The nearest-neighbour hopping $t_1$ of this honeycomb tight-binding model appears on neither axis, but an energy splitting and a sublattice weight together fix it. Sites A and B have energies $+\delta$ and $-\delta$, and complex second-neighbour hopping adds a term of strength $\lambda$. That term is odd in wave vector and vanishes at M, where the coupling between A and B has magnitude $t_1$. Start with the solid curves on the M line.

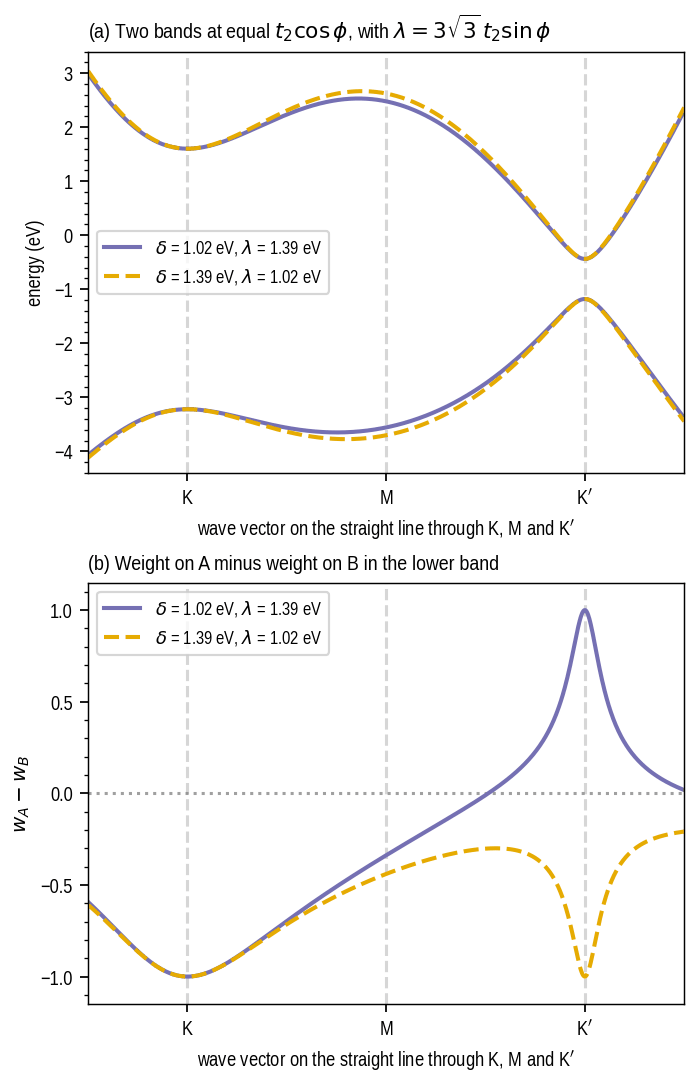

In (a), the bands lie at about $2.50$ and $-3.55$ eV, each read to $\pm0.05$ eV. Half their separation is

$$R=\sqrt{t_1^2+\delta^2}=3.03\pm0.05\ \text{eV}.$$

In (b), the weight difference at M is $p=w_A-w_B=-0.34\pm0.02$. Since $p=-\delta/R$ there,

$$t_1=R\sqrt{1-p^2}=3.03\times0.940\approx2.85\ \text{eV}.$$

The energy reading contributes $0.05$ eV to the uncertainty and the weight reading only $0.02$ eV, because $p$ enters squared and is small. Added as a worst case, they give $t_1=2.85\pm0.07$ eV.

Now read the dashed curves at M. Their splitting is wider and their weight more uneven, yet the same formula returns the same $t_1$ within the reading error: the extra splitting comes entirely from the larger $\delta$.